Student: A TiCl₄ molecule can lose one, two or three chlorines when it binds to a hydroxylated surface. If it loses one, three are left for the water pulse to remove. If it loses three, one is left. I conclude that the water needed per titanium atom differs by a factor of three between those cases.

Lecturer: Let us test that with a ledger and then change one condition at a time. Write the precursor as MLₙ with L a halogen; here M = Ti, L = Cl and n = 4. A cycle consists of a metal pulse, a purge, a water pulse and a purge. Our premise is that the solid, meaning the film together with its surface, exchanges three gases and no others: MLₙ, H₂O and HL.

Per unit area and per cycle, let Θ be the number of metal atoms gained, R the number of HL molecules released and W the number of water molecules consumed. W is a net count: molecules taken from the gas minus molecules returned to it. Let ΔL, ΔH and ΔO be the changes in the ligand, hydrogen and oxygen held by the solid. Conservation of atoms gives

ΔL = nΘ − R,  ΔH = 2W − R,  ΔO = W.

Eliminating R from the hydrogen balance gives

W = (n/2)Θ + (ΔH − ΔL)/2.  (1)

Call a cycle steady if it returns the surface to its starting composition, and clean if it buries neither hydrogen nor ligand. A steady, clean cycle has ΔH = ΔL = 0. The water demand per metal atom, w = W/Θ, is then n/2. Each metal atom releases n molecules of HL, and the film gains n/2 oxygen atoms per metal atom. For titanium,

TiCl₄ + 2 H₂O → TiO₂ + 4 HCl.

Student: You never said how the chlorines split between the pulses. Three Ti–Cl bonds take three water molecules to hydrolyse. Where does the third one go?

Lecturer: Let x be the mean number of ligands lost in the metal pulse, with 0 < x ≤ n. Each leaves with the hydrogen of one surface OH group:

x (–OH) + TiCl₄ → (–O–)ₓTiCl₄₋ₓ + x HCl.

Describe the water pulse by two steps, occurring a and b times per metal atom:

hydrolysis:  Ti–Cl + H₂O → Ti–OH + HCl,
bridge opening:  Ti–O–Ti + H₂O → 2 Ti–OH.

A negative b means condensation, the reverse of bridge opening. A direct reaction of Ti–OH with Ti–Cl equals one hydrolysis plus one condensation, so it needs no separate count. Removing the remaining ligands requires a = n − x. Restoring the OH groups that were used requires a + 2b = x. Hence

b = x − n/2,  w = a + b = n/2.  (2)

For x = 1, three hydrolyses make three OH groups where one is needed. The other two condense and return your third water molecule. For x = 3, one hydrolysis leaves the surface two OH groups short, and opening a bridge to supply them costs a second water molecule.

The number x of chlorines lost in the metal pulse runs from 1 to 4 in the plot, which shows a, b and their sum for a steady, clean cycle with n = 4. Your factor of three is in the hydrolysis line, which falls from 3 at x = 1 to 1 at x = 3. Condensation returns water below x = 2 and bridge opening consumes it above, so the net demand stays at w = 2.

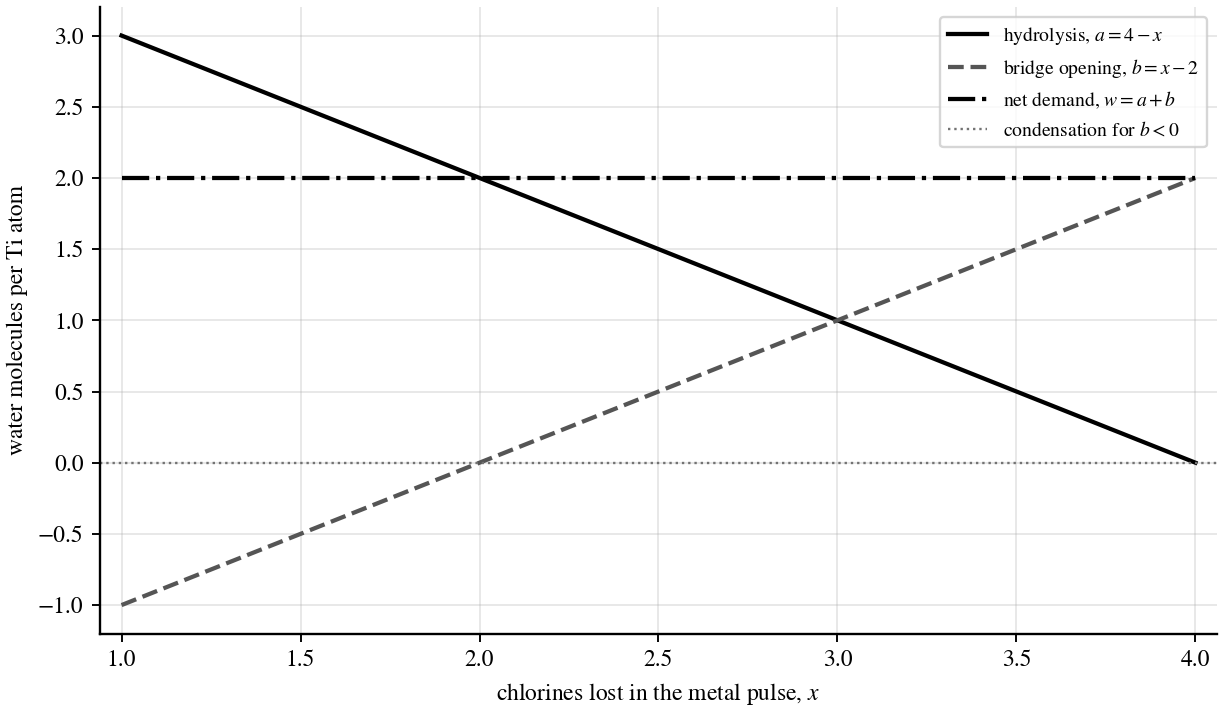

Student: And if the two spare groups refuse to condense?

Lecturer: Then ΔH = 2Θ, and equation (1) gives your w = 3. But the solid gains hydrogen in that cycle, so the cycle cannot be both steady and clean.

To put sizes on the responses, take a model surface with an assumed density s = 4 nm⁻² of OH groups, all of which react in the metal pulse whatever x is. Take an assumed x = 2 as the reference, and a film with an assumed density ρ = 30 Ti atoms per nm³. The numbers that follow belong to this model. For a steady, clean cycle, with g the growth per cycle,

Θ = s/x,  g = Θ/ρ,  W = 2s/x,  R = 4s/x.  (3)

The first change is to move x away from 2 at fixed s. Predict the sign.

Student: With smaller x each molecule uses fewer OH groups, so more molecules bind and the growth rises. Each titanium atom still costs two water molecules, so the water per unit area rises in proportion. Going to x = 1 should double both, and going to x = 3 should lower both by a third.

Lecturer: Equation (3) gives

x = 1:  Θ = 4 nm⁻², g = 0.133 nm, W = 8 nm⁻²;
x = 2:  Θ = 2 nm⁻², g = 0.0667 nm, W = 4 nm⁻²;
x = 3:  Θ = 1.33 nm⁻², g = 0.0444 nm, W = 2.67 nm⁻².

Student: There is my factor of three, between the first line and the last.

Lecturer: That factor comes from depositing three times as much titanium. Your count of 4 − x water molecules per atom would multiply it by another three and give nine. In all three lines W/Θ is 2.

Student: Then does any quantity per titanium atom respond to x?

Lecturer: The timing of the HCl does. The metal pulse releases the fraction x/4 of it, so raising x by one moves one HCl from the water pulse into the metal pulse. The mass gain in the metal pulse must fall by the mass of one HCl, and the mass change in the water pulse must rise by the same amount. Per titanium atom these two changes are

m₁ = m(TiCl₄) − x m(HCl),
m₂ = 2 m(H₂O) − (4 − x) m(HCl).

With atomic masses of 47.867 amu for Ti, 35.45 amu for Cl, 15.999 amu for O and 1.008 amu for H,

x = 1:  m₁ = 153.2 amu, m₂ = -73.3 amu;
x = 2:  m₁ = 116.8 amu, m₂ = -36.9 amu;
x = 3:  m₁ = 80.3 amu, m₂ = -0.4 amu.

Each pair adds up to 79.9 amu, the mass of TiO₂. The water step passes through zero at x = 4 − 2m(H₂O)/m(HCl) = 3.01. At that split the water pulse leaves the mass unchanged while it consumes two water molecules per titanium atom.

For the second change, keep x = 2 and suppose that the steady OH density is lower by a quarter.

Student: A drier surface has more room for OH groups, so it should take up more water.

Lecturer: A steady cycle replaces the groups that the metal pulse used, and now it uses fewer. By equation (3), Θ, g, W and R all fall by a quarter. The growth becomes 0.0500 nm per cycle and W becomes 3 nm⁻², while w stays at 2.

Student: Then let me starve the reaction. For the third change I halve the water exposure. Half the supply should mean half the consumption, and w should drop below 2.

Lecturer: That needs a rate law. Keep x = 2 and take b = 0. The metal pulse then replaces each OH group by one Cl, and each hydrolysis replaces one Cl by one OH, so the total density of the two groups stays at s. Assume that hydrolysis is first order in the remaining Cl, and that unreacted Cl stays accessible at the surface. Let u be the rate constant per unit pressure times the water pressure times the pulse length. The converted fraction f obeys df/du = 1 − f with f = 0 at u = 0, so

f = 1 − exp(−u).

The reference cycle is the limit of large u. Now reason before calculating. The second half of a pulse meets less chlorine than the first half, so cutting it off removes less than half of the consumption. It also leaves fewer OH groups, so the next metal pulse deposits less titanium.

Student: After a metal pulse all s groups are Cl. The water pulse consumes W = fs and leaves fs groups of OH. The next metal pulse binds Θ = fs/2. That gives w = 2 again, although chlorine is left on the surface.

Lecturer: The same amount is left after each cycle, so ΔL = 0. Growth and consumption both change by the factor

f(u/2)/f(u) = 1/[1 + exp(−u/2)],

which lies between 1/2 and 1. For an assumed u = 3, halving the exposure takes f from 0.950 to 0.777. The growth falls from 0.0633 to 0.0518 nm per cycle, and W falls from 3.80 to 3.11 nm⁻². Both drop by 18.2%.

Your prediction for w does hold in the first shortened cycle. Its titanium binds to the OH groups left by the last long pulse, so w = 2f(u/2)/f(u) = 1.64. In that cycle the surface loses hydrogen and gains chlorine, so ΔH − ΔL is negative, as equation (1) requires for w < 2.

Student: You assumed that the leftover chlorine stays accessible. For the fourth change, let the film bury some.

Lecturer: Take a steady surface, and let the film retain c chlorine atoms and h hydrogen atoms per titanium atom, the hydrogen as OH. A buried chlorine never leaves as HCl, so it saves one hydrogen atom, which is half a water molecule. A buried hydrogen has to be supplied and costs half a water molecule. With ΔL = cΘ and ΔH = hΘ, the ledger gives

w = 2 + (h − c)/2,  R/Θ = 4 − c.  (4)

Of the w oxygen atoms gained per titanium atom, h are in OH groups and 2 − (c + h)/2 are oxide ions. The negative charges add up to 2[2 − (c + h)/2] + h + c = 4, which balances Ti⁴⁺.

For an assumed c = 0.08 with h = 0, w falls to 1.96 and the HCl yield to 3.92 per titanium atom, both by 2%. For an assumed h = 0.08 with c = 0, w rises by 2% to 2.04, and the HCl yield stays at 4.

Student: So with h = c the two effects cancel, and finding w = 2 would not show that the film is clean.

Lecturer: Correct. You need the HCl yield as well: by equation (4), R/Θ fixes c, and w then fixes h.

For the fifth change, start on an oxide substrate that is poor in OH, with an assumed initial density s₀ = 0.4 nm⁻². Let each water pulse remove all the chlorine, and let nothing be buried. Water creates the additional OH groups by opening oxygen bridges. Assume that each cycle shrinks the gap to the steady density s by a factor q, with an assumed q = 0.8. After cycle k the density is

sₖ = s − (s − s₀)qᵏ.

Student: Few OH groups bind little titanium, so the first cycle needs less water.

Lecturer: Per unit area it does in this model. Per titanium atom it needs more, because the water must build up the stock of OH as well as replace what was used. Cycle k deposits Θₖ = sₖ₋₁/x and has ΔH = sₖ − sₖ₋₁ and ΔL = 0. Equation (1) gives

Wₖ = 2Θₖ + (sₖ − sₖ₋₁)/2,

and for the first cycle

w₁ = 2 + x(1 − q)(s − s₀)/(2s₀).

With x = 2, the first cycle consumes 0.760 nm⁻² of water, against 4 nm⁻² in the reference cycle. It deposits 0.200 nm⁻² of titanium, so w₁ = 3.80.

Student: Now x appears in w. Doesn't that break your result?

Lecturer: This cycle is not steady, so it lies outside the premises of w = n/2. Add up N cycles. The differences sₖ − sₖ₋₁ telescope, so the water consumed beyond two molecules per titanium atom is

E = (s − s₀)(1 − qᴺ)/2.

The geometric series for the titanium deposited gives

T = [Ns − (s − s₀)(1 − qᴺ)/(1 − q)]/x.

For large N, E approaches (s − s₀)/2 = 1.80 nm⁻², which contains neither x nor q. It is half a water molecule for each OH group added to the surface. Since T grows without bound, the average demand 2 + E/T returns to 2. After 50 cycles it is 2.020.

Student: Then to change w in a steady, clean cycle I have to change n. For the sixth change, take a model pentahalide ML₅ with the same s and with x = 2. The metal pulse binds the same number of atoms, but each brings one more ligand, and that ligand needs one more hydrogen atom. The demand should rise by half a water molecule per metal atom.

Lecturer: Equation (2) agrees: a = 3 and b = −1/2, so w = 5/2 and the film is M₂O₅. W rises by 25%, from 4 to 5 nm⁻². The HL released per metal atom stays at 2 in the metal pulse and rises from 2 to 3 in the water pulse. In every steady, clean cycle the x hydrogen atoms spent in the metal pulse are put back by the water pulse, which also supplies the n − x spent on the remaining ligands. Water therefore delivers n hydrogen atoms per metal atom, and that takes n/2 molecules for every x.